# Composition pulling by coherent substrate strain

**Student:** I grow a film of Ga$_x$In$_{1-x}$P on (001) GaAs, close to lattice match, and I raise the gallium share in the vapour a little. Why should the substrate have any say in how much gallium enters the film?

**Lecturer:** A coherent film takes over the in-plane lattice parameter $a_s$ of the substrate. If its own stress-free parameter $a(x)$ differs from $a_s$, the film is strained, and the energy of that strain depends on $x$. The claim is

$$\frac{dx}{d\ln r}=\frac{x(1-x)}{1+\dfrac{2\,(VMh^2-W)}{RT}\,x(1-x)} .$$

**Student:** Half of those letters could mean several things.

**Lecturer:** Then we fix them, together with the premises they carry.

- $x$ is the gallium fraction on the group-III sublattice, and $r$ is the vapour activity of Ga divided by that of In at the surface. Temperature and pressure are fixed.
- $V$ is the volume per mole of formula units, and $h=d\ln a/dx$. Both are taken as constant. The film matches the substrate at $x_0$, so $a(x_0)=a_s$.
- The in-plane elastic strain is $\varepsilon=\ln(a_s/a)=-h(x-x_0)$, positive in tension.
- $M$ is the constant biaxial modulus: equal strains $\varepsilon$ along both in-plane axes, with zero normal stress, give the in-plane stress $\sigma=M\varepsilon$.
- $W$ is the interaction parameter of the unstrained alloy, whose excess Gibbs energy per mole of formula units is $Wx(1-x)$.

The substrate is thick and does not deform. The growing layer is in equilibrium with the vapour next to it.

## First derivation: the Gibbs energy of the layer

**Student:** Start with the strain energy. A spring stores half of stiffness times strain squared, so I expect $\tfrac12M\varepsilon^2$ per volume.

**Lecturer:** That counts one direction, and the film is stretched along two. For a cubic (001) film with normal strain $\varepsilon_z$ the energy density is

$$u=\tfrac12C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

Zero normal stress means $\partial u/\partial\varepsilon_z=0$, hence $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Putting this back gives

$$u=\Big(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\Big)\varepsilon^2 .$$

The in-plane stress is $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$, which equals the same bracket times $\varepsilon$. The bracket is therefore $M$, and $u=M\varepsilon^2$.

**Student:** So one mole stores $VM\varepsilon^2=VMh^2(x-x_0)^2$. But the layers below have their own compositions. Don't they enter?

**Lecturer:** The substrate fixes the in-plane parameter of every layer, so the strain of a layer depends on its own $x$. With ideal mixing entropy, the Gibbs energy per mole of formula units is

$$\begin{aligned}G(x)={}&x\,\mu^\circ_{\rm GaP}+(1-x)\,\mu^\circ_{\rm InP}+RT\,[x\ln x+(1-x)\ln(1-x)]\\&+Wx(1-x)+VMh^2(x-x_0)^2 .\end{aligned}$$

Now let $dx$ moles of Ga pass from the vapour into the layer while $dx$ moles of In go back. The phosphorus content stays the same, so no phosphorus potential appears. At equilibrium this exchange leaves the total Gibbs energy stationary:

$$\frac{dG}{dx}=\mu_{\rm Ga}^{\rm vap}-\mu_{\rm In}^{\rm vap}=\Delta\mu^\circ_{\rm vap}+RT\ln r .$$

Carrying out the derivative and collecting everything independent of $x$ and $r$ in a constant $C$,

$$RT\ln r=C+RT\ln\frac{x}{1-x}+W(1-2x)+2VMh^2(x-x_0).$$

**Student:** I object to the last term. A film in tension wants the larger atom and a film in compression wants the smaller one. How can one expression cover both?

**Lecturer:** Through its sign. Suppose $h<0$, so that gallium shrinks the lattice. For $x>x_0$ the film is in tension, one more Ga atom increases the tension, and the term is positive: gallium costs extra. For $x<x_0$ the film is in compression, one more Ga atom relieves it, and the term is negative. If $h>0$, tension and compression trade places, but $h^2$ and the term stay the same. In both cases the strain drives $x$ towards $x_0$.

**Student:** Then I can finish. Differentiating with respect to $x$ and dividing by $RT$,

$$\frac{d\ln r}{dx}=\frac{1}{x(1-x)}-\frac{2W}{RT}+\frac{2VMh^2}{RT},$$

and the reciprocal, multiplied above and below by $x(1-x)$, is the claim.

## Second derivation: one site and the stress it feels

**Student:** You built $G$ from terms chosen in advance. Can I get the result without writing down a Gibbs energy of the layer or a stored elastic energy?

**Lecturer:** Yes, by looking at a single group-III site. It holds Ga or In and exchanges them with the vapour. Let $\Delta(x)$ be the energy change of the film when In on that site is replaced by Ga. The Boltzmann weights of the two occupations give

$$\frac{x}{1-x}=K\,r\,e^{-\Delta(x)/k_BT},$$

where $K$ holds the standard potentials of the vapour and is independent of $x$.

**Student:** And $\Delta$ comes from the neighbours?

**Lecturer:** From the neighbours and from the stress. Take the neighbours first. The site has $z$ nearest neighbours on its own sublattice, with effective pair energies $e_{GG}$, $e_{II}$ and $e_{GI}$ for the unstrained alloy. Each neighbour is Ga with probability $x$. The replacement then costs

$$\Delta_{\rm pair}=z\,[x\,e_{GG}+(1-x)\,e_{GI}]-z\,[x\,e_{GI}+(1-x)\,e_{II}].$$

With $w=e_{GI}-\tfrac12(e_{GG}+e_{II})$ this becomes

$$\Delta_{\rm pair}=\tfrac z2(e_{GG}-e_{II})+zw(1-2x).$$

**Student:** How do I know that $zw$ is the earlier $W$ and not half of it?

**Lecturer:** Count pairs. A random alloy of $N$ sites has $zN/2$ pairs, with fractions $x^2$, $2x(1-x)$ and $(1-x)^2$ of the three kinds. Subtract the energies of the pure compounds in proportion:

$$\frac{zN}{2}\,x(1-x)\,(2e_{GI}-e_{GG}-e_{II})=zNw\,x(1-x).$$

For one mole this is $Wx(1-x)$ with $W=N_Azw$.

**Student:** Now the stress, and without the stored energy.

**Lecturer:** Consider $N$ formula units, each of volume $v=V/N_A$, with $N$ large. One replacement raises $x$ by $1/N$ and the stress-free $\ln a$ by $h/N$. The substrate holds the in-plane size, so the elastic strain changes by $-h/N$ along each of the two in-plane axes. The stress $\sigma$ does work on both, and the normal stress is zero and does none:

$$\Delta_{\rm strain}=Nv\cdot2\sigma\cdot\Big(-\frac hN\Big)=-2vh\sigma .$$

Inserting $\sigma=-Mh(x-x_0)$ gives $\Delta_{\rm strain}=2vMh^2(x-x_0)$.

**Student:** So the factor 2 counts the two in-plane axes here, while in the first derivation it came from differentiating a square.

**Lecturer:** Yes. Now follow the response. A small change in $\ln r$ changes $x$, and the new $x$ changes $\Delta$. Since $d\ln[x/(1-x)]=dx/[x(1-x)]$, the occupation law gives

$$dx=x(1-x)\Big[d\ln r-\frac{\Delta'(x)}{k_BT}\,dx\Big],\qquad \Delta'(x)=2vMh^2-2zw .$$

Multiplying numerator and denominator by $N_A$ turns $\Delta'/(k_BT)$ into $2(VMh^2-W)/(RT)$. Collecting $dx$ on one side,

$$\frac{dx}{d\ln r}=\frac{x(1-x)}{1+x(1-x)\,\Delta'/(k_BT)}=\frac{x(1-x)}{1+\dfrac{2(VMh^2-W)}{RT}\,x(1-x)} .$$

This is the first result again, read as feedback: $x(1-x)$ is the response of independent sites, and the denominator carries the reaction of the film.

## What the formula says near lattice match

**Student:** Here is my last complaint. The formula does not contain $x_0$. How can it pull the composition towards $x_0$?

**Lecturer:** The strain term in the exchange potential is linear in $x$, so its slope has lost $x_0$. The value of the term has not. It vanishes at $x=x_0$, so the ratio $r_0$ that gives $x_0$ is the same for a coherent film and for an unconstrained one. Define

$$f(x)=\ln\frac{x}{1-x}+\frac{W}{RT}(1-2x).$$

For a given $r$ the two compositions obey

$$f(x_{\rm free})=f(x_0)+\ln\frac{r}{r_0},$$

$$f(x_{\rm coh})+\frac{2VMh^2}{RT}(x_{\rm coh}-x_0)=f(x_0)+\ln\frac{r}{r_0}.$$

Because $x(1-x)\le\tfrac14$, the slope of $f$ is at least $4-2W/(RT)$, and $f$ rises everywhere if $W<2RT$. For $r>r_0$ the second equation then requires $x_{\rm coh}>x_0$. Its strain term is positive, so $f(x_{\rm coh})<f(x_{\rm free})$ and $x_{\rm coh}<x_{\rm free}$. For $r<r_0$ the inequalities reverse. The coherent composition lies between $x_0$ and the free one.

**Student:** Show me with numbers.

**Lecturer:** We use a model film of this kind at 900 K. Its parameters are assumed: $x_0=$ 0.5, $V=$ 27 cm³/mol, $M=$ 100 GPa, $h=$ −0.07 and $W=$ 10 kJ/mol. The numbers that follow belong to the model. They give $VMh^2=$ 13.2 kJ/mol and $2RT=$ 15.0 kJ/mol, so $W<2RT$ holds. Raise $r$ to 1.1 times $r_0$ and solve the two equations for $x$:

| Film | $dx/d\ln r$ at $x_0$ | $x$ at the raised ratio |
|---|---:|---:|
| Unconstrained | 0.753 | 0.570 |
| Coherent | 0.206 | 0.520 |

At $x_0$ the coherent film responds less than the unconstrained one by a factor of 3.66.

The two curves cross at $r=r_0$, and on either side of it the coherent film stays closer to $x_0$ than the unconstrained one. They show the gallium fraction $x$ that solves each equation as $r/r_0$ varies, with the temperature held at 900 K and $x_0$, $V$, $M$, $h$ and $W$ at the values of the model film.

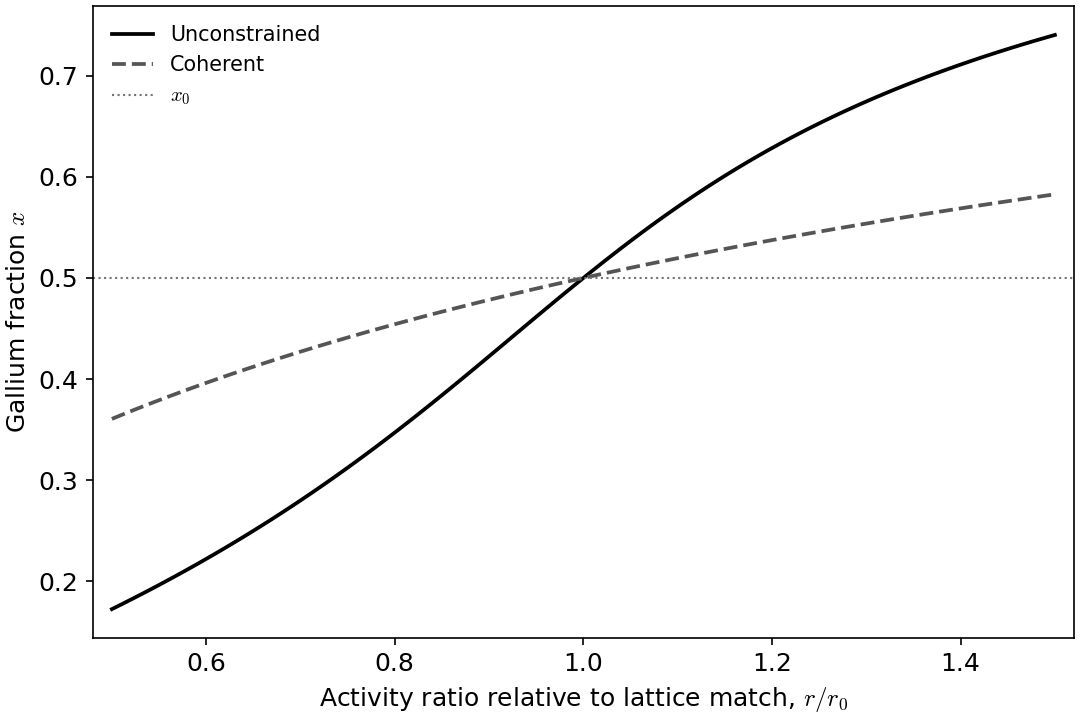

**Student:** And if the denominator reaches zero?

**Lecturer:** Call the denominator $D$. The first derivation gives $d^2G/dx^2=RT\,D/[x(1-x)]$. With $D>0$ the exchange equilibrium is a local minimum for a uniform layer, and the formula is used there. Since $x(1-x)\le\tfrac14$, $D$ is positive at every composition if $W-VMh^2<2RT$.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** Both take exchange equilibrium with the vapour, a coherent film on a rigid substrate, random occupation of the group-III sites, constant $V$, $M$ and $h$, and stress linear in strain.

**Student:** And where do they part?

**Lecturer:**

- **The Gibbs-energy route** takes $Wx(1-x)$ as the excess Gibbs energy, without asking which atomic forces produce it. $W$ may depend on temperature, because $T$ is fixed in the derivative. The route needs the stored elastic energy as a function of composition.
- **The single-site route** assumes nearest-neighbour pair energies independent of $x$, neighbours replaced by their average occupation, and a factor $K$ independent of $x$. For the strain it needs the stress at the present composition and the size change caused by one replacement.